Stress in silicon under a periodic array of mask windows: predicting the response

1. The model

A tensile tungsten hard mask of thickness h lies on a flat silicon substrate. Long parallel windows of width 2g are opened through the mask at pitch P, leaving stripes of width w = P − 2g. The silicon is not etched. The coordinate x runs across the windows from the centre of one of them, y runs along them, and z is the depth below the silicon surface. Tension is positive. We want σ₀, the stress σ_xx in the silicon surface at the centre of a window. At each "Predict", decide on a sign and a size before reading on.

The results hold under four premises.

(a) The substrate is a homogeneous, isotropic, linear elastic half-space. It is free of stress under the unbroken film and deforms in plane strain when the windows are opened.

(b) The unbroken film carries a uniform biaxial stress σ_f. The edge force, a force per unit length of edge, is F = σ_f h.

(c) The film is thin, and each edge hands its force to the substrate over a distance small compared with g and w. We treat this load as a tangential line force of fixed size F on the surface. The film applies no other load.

(d) The array is infinite, and 0 < 2g < P.

2. From one edge to the array

Predict: which way does the mask edge at x = g pull on the silicon?

Before the window was opened, the film in the window pulled the film at x > g towards −x with force F. Removing that pull is equivalent to adding a force F towards +x. Each edge of a tensile mask therefore pulls the silicon away from the window and towards its own stripe.

Flamant's solution for a line force F acting along +x at the origin of a half-space is a purely radial stress, σ_rr = −2F cos φ/(πr). Here r is the distance from the force and φ is the angle from its direction, so cos φ = x/r. With σ_xx = σ_rr cos²φ,

σ_xx = −(2F/π) x³/(x² + z²)².  (1)

At the surface this is −2F/(πx): compression ahead of the force and tension behind it. The centre of a window lies a distance g behind both of its edge forces, so an isolated window has

σ_iso = 4F/(πg).  (2)

Predict: do the other windows add to this tension or take from it?

The window centred at x = nP, with n ≥ 1, has a force −F at nP − g and a force +F at nP + g. The nearer force points towards the origin and compresses it. The farther one stretches it, but less. Together they give

(2F/π)[1/(nP + g) − 1/(nP − g)] = −(4F/π) g/(n²P² − g²).

The window at −nP gives the same, so every neighbour takes tension away. Superposition yields

σ₀ = (4F/π)[1/g − 2g Σ 1/(n²P² − g²)],  n = 1, 2, 3, …  (3)

The partial-fraction expansion of the cotangent is π cot πt = 1/t − 2t Σ 1/(n² − t²). With t = g/P it turns (3) into

σ₀ = (4F/P) cot θ = σ_iso θ cot θ,  θ = πg/P.  (4)

As P grows at fixed g, θ cot θ tends to 1 and (2) returns. As the stripes vanish, θ tends to π/2 and σ₀ tends to zero, because the two opposite forces on each stripe merge and cancel.

3. The reference case

Take h = 25 nm, 2g = 1000 nm and P = 2000 nm, with an assumed film stress of 1.2 GPa. All mask properties in this guide are assumed parameters of a model film, and the stresses that follow are the model's.

The edge force is F = 30 N/m, and half the surface is open, so θ = π/4. An isolated window would have σ_iso = 76.4 MPa. The neighbours remove 21.5 % of this and leave σ₀ = 60 MPa. Each change below starts from this case.

4. Change the film

Predict: the mask is made 3/2 times as thick at the same film stress. What happens to σ₀? What if the film stress is reversed instead?

The film enters through the product σ_f h, and the substrate responds linearly. The thicker mask should raise σ₀ by one half. Reversing the film stress should reverse every force and hence every stress.

The thicker mask has F = 45 N/m, and (4) gives 90 MPa. The compressive mask pushes its edges into the window and gives −60 MPa.

5. Shrink the whole pattern

Predict: both g and P are halved, with the same film.

Every edge moves to half its former distance from the window centre. Its surface stress varies as the inverse of that distance, so every term of the sum doubles.

In (4), θ is unchanged and 4F/P doubles, giving σ₀ = 120 MPa. To keep the reference stress in the smaller pattern, F must be halved too.

6. Change the pitch at fixed window width

Predict: P is doubled. Does the factor 1/P in (4) make the stress fall?

The window's own edges have not moved, while the compressing neighbours have retreated. The stress must rise, and it must stay below σ_iso. For the size, note that each neighbour term in (3) shrinks by a factor a little above 4. The deficit of 21.5 % should drop to just under a quarter of itself, putting σ₀ slightly above 72.3 MPa.

With θ = π/8, equation (4) gives 72.4 MPa, a rise of 20.7 %. The cotangent grows by more than the prefactor falls. In the other direction, reducing the pitch to 3/4 of its reference value gives θ = π/3 and σ₀ = 46.2 MPa.

For small changes, differentiate the logarithm of (4), using d(ln cot θ)/dθ = −2/sin 2θ:

∂ln σ₀/∂ln P = Q − 1,  ∂ln σ₀/∂ln g = −Q,  Q = 2θ/sin 2θ.  (5)

Since sin 2θ < 2θ for 0 < θ < π/2, Q exceeds 1. A larger pitch therefore raises the tension throughout this range, and the factor θ cot θ falls as θ grows. The two derivatives add to −1, which is the scaling found in section 5. In the reference case Q = π/2.

7. Widen the window at fixed pitch

Predict: the windows come out 10 % too wide. Does σ₀ fall by more or by less than it would for an isolated window?

Two effects act in the same direction. The window's own edges recede, which by (2) would lower the stress by 9.1 %. The near edges of the neighbours also approach, so their compression grows. The fall must be larger than for an isolated window. The slope in (5) estimates it as Q times the relative widening, or 15.7 %.

Equation (4) gives σ₀ = 51.2 MPa, a fall of 14.6 %.

Predict: is the silicon under the middle of a stripe relieved as well?

Seen from there, the nearest edges are a distance w/2 = P/2 − g away and their forces point inwards. The silicon is compressed, and widening the windows brings these edges closer, so the compression should grow. Replacing g by P/2 − g and F by −F in (4) gives the surface stress at the stripe centre:

σ_s = −(4F/P) tan θ.  (6)

It changes from −60 MPa to −70.3 MPa. The product σ₀σ_s = −(4F/P)² does not contain g. At fixed pitch, a change of window width that divides the central tension by some factor multiplies the central compression by the same factor.

8. Widen the window at fixed stripe width

Predict: the window width is doubled and w is kept, so the pitch grows to 3000 nm. Can you bracket the new stress?

For an upper bound, σ_iso halves while θ increases, which lowers θ cot θ. Less than half of the stress remains.

For a lower bound, group the edges by stripes. Stripe n on either side, with n = 0, 1, 2, …, has its near edge at distance g + nP and its far edge at g + nP + w. The near edge stretches the window centre and the far edge compresses it. Adding both sides gives

σ₀ = (4F/π) Σ w/[(g + nP)(g + nP + w)].  (7)

When g doubles at fixed w, the first distance in each denominator at most doubles and the second less than doubles. More than a quarter of each term remains. The new stress must lie between 15 and 30 MPa.

With θ = π/3, equation (4) gives 23.1 MPa, which is 0.385 of the reference value.

9. Warm the wafer

Give the model film an assumed expansion coefficient α_f = 4.5 ppm/K and an assumed biaxial modulus M_f = 500 GPa. For silicon take the compiled value α_Si = 2.6 ppm/K (Kaye and Laby Online, NPL, at 293 K). We hold these three values and the pattern dimensions constant and let the film respond elastically.

Predict: the wafer is warmed uniformly by 100 K from 293 K.

The film would expand more than the silicon to which it is bonded, so warming releases part of its elastic stretch. That stretch is σ_f/M_f = 0.00240, and the amount released is (α_f − α_Si)ΔT = 1.9 × 10⁻⁴. The window stress should fall in the ratio of these two strains, by 7.9 %.

The change of film stress is

Δσ_f = −M_f(α_f − α_Si)ΔT = −95 MPa.  (8)

The edge force becomes 27.6 N/m, and (4) gives σ₀ = 55.2 MPa. The geometry cancels in Δσ₀/σ₀ = Δσ_f/σ_f, so the relative change is the same for every window width and pitch.

10. Stiffen the substrate

Predict: all elastic constants of the substrate are doubled at fixed F.

Equation (1) contains no elastic constant, and premise (c) fixes the loads. The stress should stay the same and the strain should halve.

At the free surface of the window σ_zz = 0, and plane strain means ε_yy = 0. Hooke's law with bulk modulus B and shear modulus G then gives

ε_xx = σ₀/E′,  E′ = 4G(3B + G)/(3B + 4G).  (9)

We define the isotropic substrate by the Voigt averages B = (C₁₁ + 2C₁₂)/3 and G = (C₁₁ − C₁₂ + 3C₄₄)/5. The compiled silicon values (Oses 2018) are C₁₁ = 165.64 GPa, C₁₂ = 63.94 GPa and C₄₄ = 79.51 GPa. They give E′ = 174 GPa and ε_xx = 3.45 × 10⁻⁴. Doubling the constants doubles E′ and lowers the strain to 1.72 × 10⁻⁴, while σ₀ stays at 60 MPa.

11. Look below the surface

Predict: how much tension remains under the window centre at depth z = g?

By (1), an edge at lateral distance a contributes in proportion to a³/(a² + z²)². At z = g the window's own edges keep a quarter of their surface effect, or 19.1 MPa. The neighbours are farther away, so their compression should fade more slowly. If it did not fade at all, 2.7 MPa would remain. Expect a value between these two.

To calculate it, use a/(a² + z²) = Re[1/(a + iz)] and sum over a = g + nP, taking positive and negative n together. The cotangent expansion, now with a complex argument, gives

S = (4F/π) Σ a/(a² + z²) = (4F/P) sin 2θ/(cosh u − cos 2θ),  u = 2πz/P.

Applying 1 + (z/2)∂/∂z to a/(a² + z²) produces a³/(a² + z²)². Hence σ_xx = S + (z/2)∂S/∂z, or

σ_xx(0, z) = (4F/P) sin 2θ [cosh u − cos 2θ − (u/2) sinh u]/(cosh u − cos 2θ)².  (10)

At u = 0 this reduces to (4). At z = g in the reference case it gives 6.69 MPa, inside the expected interval.

Predict: does the stress stay tensile at greater depths?

Under an isolated window it does, since (4F/π)g³/(g² + z²)² is positive. In the array the neighbours compete with a rapidly fading tension, so look for a zero of (10). With cos 2θ = 0 the bracket vanishes when u tanh u = 2. The left side increases steadily with u, so there is a single positive root, u = 2.07. In the reference array the silicon under the window centre is therefore in tension along x down to z = 657 nm, or 0.329 of the pitch, and in compression below that depth.

The reference array is compared with an isolated window in the plot of σ_xx against depth under the window centre, both with 2g = 1000 nm and F = 30 N/m; their difference is the contribution of the neighbours at P = 2000 nm. The isolated window's tension falls from 76.4 MPa at the surface but stays positive. The neighbours' compression starts at only 16.4 MPa, but it fades more slowly and outweighs that tension below z = 657 nm.

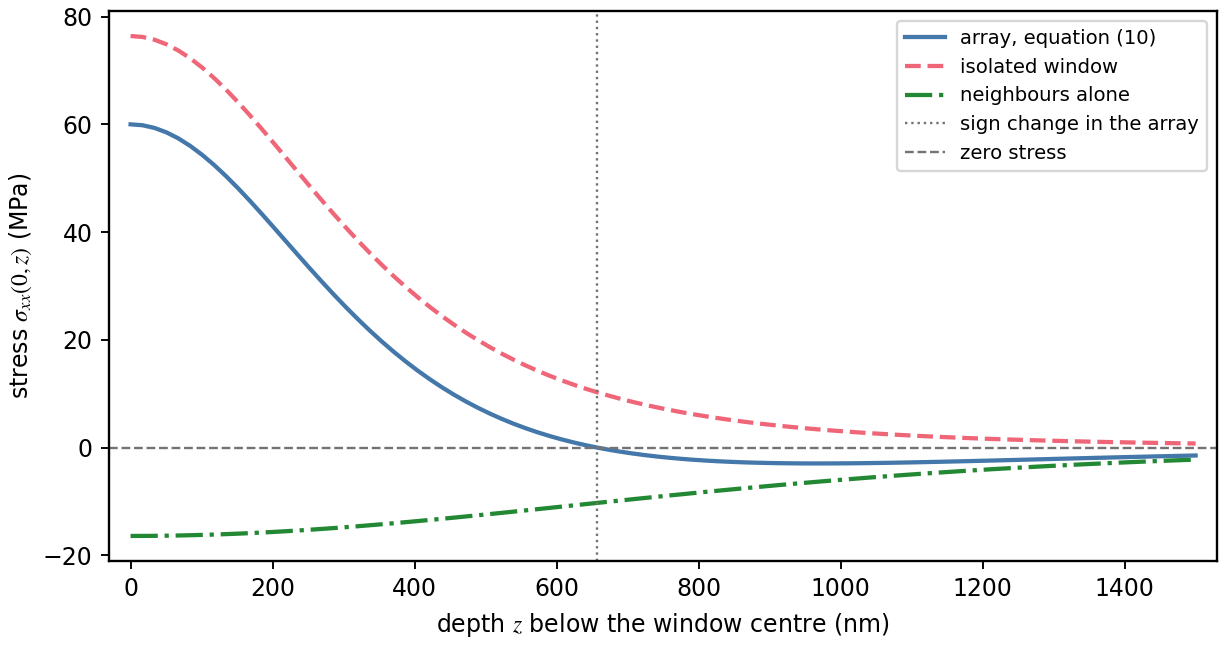

